Umbrella integration: how the error of a free-energy profile responds to the run settings

The question

A hydroxyl group on an MgO surface is modelled by one collective variable, the extension s of the O–H bond from the minimum of its free-energy profile. The profile is the cubic well

F(s) = Ks²/2 + gs³/6,   (1)

with assumed parameters K = 50 eV/Å² and g = −300 eV/Å³, between assumed walls at s = ±0.2 Å. Negative g makes stretching easier than compression. All results belong to this model. Sampling is classical and canonical, with thermal energy θ = k_BT, and the unbiased probability density of s is proportional to exp(−F/θ).

The profile is reconstructed from umbrella windows. Window i adds the spring energy kᵢ(s − sᵢ)²/2 and supplies Nᵢ samples. The reference run has T = 300 K, equal Nᵢ, equal springs k = 150 eV/Å², and centres sᵢ = iΔ with Δ = 0.06 Å. Window averages are taken as converged, so the error under study is systematic.

In which direction, and by what factor, does this error change in each of the following cases?

A. The springs are stiffened to 300 eV/Å².
B. The temperature is raised to 450 K.
C. The spacing of the centres is widened to 0.08 Å.
D. The cubic coefficient is halved, to an assumed −150 eV/Å³.
E. Hydrogen is replaced by deuterium, or every Nᵢ is doubled.

The estimator

Window i samples a density Pᵢ proportional to exp(−Uᵢ/θ), where Uᵢ = F + kᵢ(s − sᵢ)²/2. With a prime for d/ds, the logarithmic derivative gives

F′(s) = −θ(ln Pᵢ)′ − kᵢ(s − sᵢ).

The unknown normalisation of Pᵢ has dropped out. Replace Pᵢ by the normalised Gaussian pᵢ with the same mean mᵢ and variance vᵢ. The window's estimate of F′ is then

fᵢ(s) = θ(s − mᵢ)/vᵢ − kᵢ(s − sᵢ).   (2)

Umbrella integration weights each window by its fitted density of samples at s:

f(s) = Σ Wᵢfᵢ,   Wᵢ = Nᵢpᵢ / Σ Nⱼpⱼ.   (3)

Integrating f over s gives the profile up to a constant, without bins or iteration. If F is quadratic over the whole range that a window samples, Pᵢ is Gaussian and (2) is exact.

The error of one window

Drop the index, put x = s − m, and let ⟨…⟩ be the window average. The third cumulant is c₃ = ⟨x³⟩. For the cubic well,

U′(s) = U′(m) + U″(m)x + gx²/2.

With boundary terms at the walls dropped, integration by parts gives ⟨φU′⟩ = θ⟨φ′⟩ for a smooth function φ. The choices φ = 1, x and x² yield

U′(m) = −gv/2,
U″(m)v + gc₃/2 = θ,
U′(m)v + U″(m)c₃ + g⟨x⁴⟩/2 = 0.

The error of (2) is eᵢ = fᵢ − F′ = θx/v − U′(s). The first two relations turn it into

eᵢ = (g/2)(v − x²) + gc₃x/(2v).   (4)

To first order in g, the third relation can be evaluated with the Gaussian values ⟨x⁴⟩ = 3v² and U″ = θ/v. This gives

c₃ = −gv³/θ.   (5)

The last term of (4) is therefore of second order in g, and the leading error is set by the third cumulant:

eᵢ = (g/2)(v − x²) = θc₃(x² − v)/(2v³).   (6)

For negative g, the estimated slope is too low within one standard deviation of the mean and too high beyond it. The error of the combined profile depends on how much of each region the weights admit.

The error of a row of windows

Since (6) is already of first order in g, the weights can be evaluated at g = 0. All windows then have the same variance, and their means are evenly spaced by ℓ:

v = θ/(K + k),   ℓ = kΔ/(K + k).

Treat the row as unending and define ρ = Σ pᵢ, which has period ℓ. A Gaussian obeys pᵢ″ = (x² − v)pᵢ/v², so the combined error is

f − F′ = −(gv²/2) ρ″/ρ.

Our measure of error is the tilt b, the error in F(ℓ/2) − F(−ℓ/2) divided by ℓ. It equals the average of f − F′ over one period. In the identity ρ″/ρ = (ρ′/ρ)′ + (ρ′/ρ)², the first term averages to zero, which leaves

b = −(gv²/2ℓ) ∫ (ρ′/ρ)² ds,   (7)

with the integral taken over one period. The tilt has the sign opposite to g. It comes from the ripple in the sampling density and vanishes, at this order, when ρ is flat.

A closed form follows for separated windows, ℓ² ≫ v. If the nearest window carried all the weight, the period average of x² would be ℓ²/12. At a distance t from the midpoint between two means, however, the farther window has weight 1/[1 + exp(ℓt/v)], and its x² is larger by 2ℓt. Integrate this product over t from 0 to ∞, double it for the two sides of the midpoint, and divide by ℓ. The addition to the average of x² is π²v²/(3ℓ²), so (6) gives

b = −(g/2)[ℓ²/12 − v + π²v²/(3ℓ²)].   (8)

The bracket has the derivative −1 + 2π²v/(3ℓ²) with respect to v, and ℓ/6 − 2π²v²/(3ℓ³) with respect to ℓ. For ℓ²/v > 2π²/3, which holds in every run here, it therefore falls with v and grows with ℓ.

The reference run has √v = 0.0114 Å and ℓ = 0.0450 Å. Equation (8) gives b = 10.0 meV/Å, so the reconstructed profile gains an error of 0.450 meV across the central window, from s = −ℓ/2 to s = ℓ/2.

Predictions by reasoning

A. Stiffer springs narrow each window, and by (5) they multiply c₃ by 0.187. They also pull the means closer to the centres, which increases ℓ. Smaller v and larger ℓ both give more weight to the outer region of each window. The tilt rises although the third cumulant falls, and (8) predicts a factor of 2.30.

B. Heating leaves ℓ unchanged and increases v in proportion to T. The cumulant grows as T², by a factor of 2.25, but the wider windows overlap more. The tilt falls, by a predicted factor of 0.539.

C. Wider spacing changes neither v nor c₃ at leading order. The bracket in (8) is ℓ² times a function of v/ℓ², and that function rises as v/ℓ² falls. The tilt must therefore grow by more than the squared ratio of the spacings, 1.78. The predicted factor is 2.79.

D. Halving g leaves v and ℓ unchanged. Both c₃ and b are linear in g at leading order, so both are halved.

E. On a given potential-energy surface, the masses enter the classical distribution through the momentum integral, which factors out of the density of s. Deuteration thus leaves every mᵢ and vᵢ unchanged. A common factor in the Nᵢ cancels from the weights (3). Neither change affects the tilt.

Check by calculation

The check uses three windows, i = −1, 0 and 1, and makes no expansion in g. Each mean and variance is obtained by quadrature of the full density exp(−Uᵢ/θ) between the walls. These values enter (2) and (3), and f is integrated from −ℓ/2 to ℓ/2. Subtracting the true difference gℓ³/24 and dividing by ℓ gives the numerical tilt.

Run | ℓ/√v | b from (8), meV/Å | b numerical, meV/Å | numerical ratio to reference
Reference | 3.96 | 10.0 | 9.97 | 1
A, stiffer | 5.98 | 23.0 | 23.0 | 2.30
B, hotter | 3.23 | 5.39 | 5.38 | 0.540
C, wider | 5.28 | 27.9 | 27.8 | 2.78
D, half g | 3.96 | 5.00 | 4.99 | 0.501

Each change has the predicted direction, and (8) agrees with the numerical tilt within 3 percent in all five runs.

Equation (8) also shows that closer spacing can more than offset the effect of stiffer springs. At fixed ℓ/√v, the tilt is proportional to v. Combining the springs of case A with centres spaced by 0.0397 Å restores the reference value of ℓ/√v, and the tilt is then 0.571 times the reference value instead of 2.30 times.

How much closer must the centres be to make up for the stiffer springs? The plot shows the tilt against Δ at g = −300 eV/Å³ for the reference settings, for k = 300 eV/Å² and for T = 450 K, computed from (7), which also holds for overlapping windows; the points are the numerical tilts of the reference run and cases A to C. All three curves rise with the spacing, and the one for stiffer springs meets the tilt of the reference run at Δ ≈ 0.046 Å, compared with the original 0.06 Å.

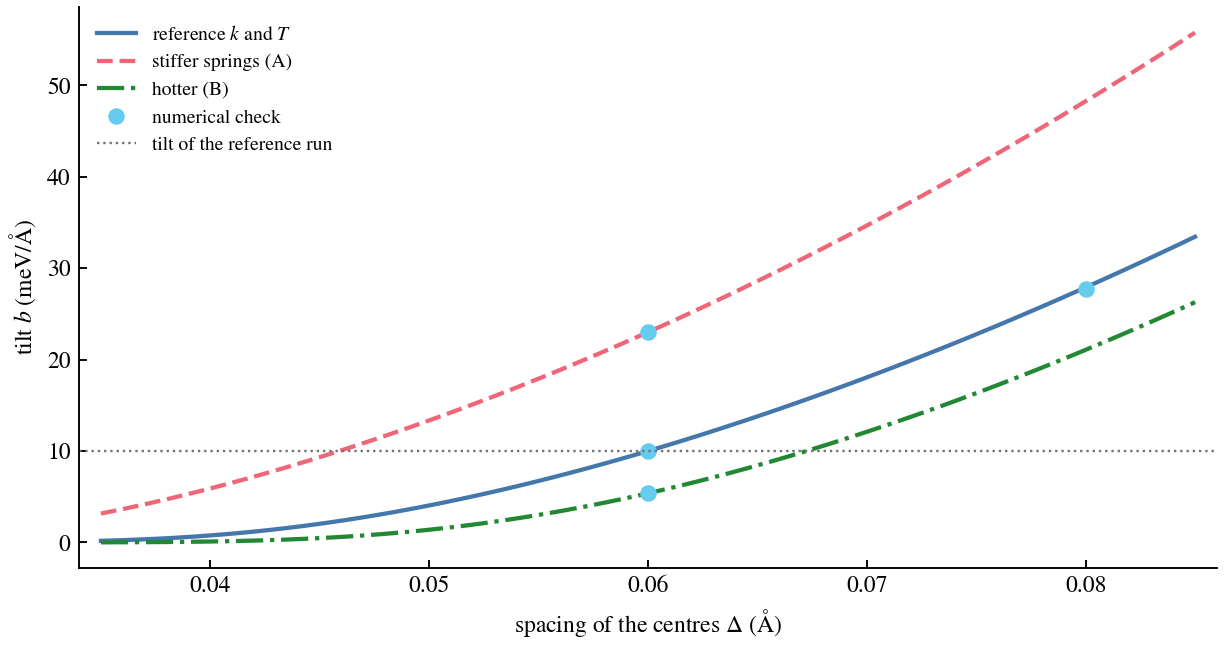

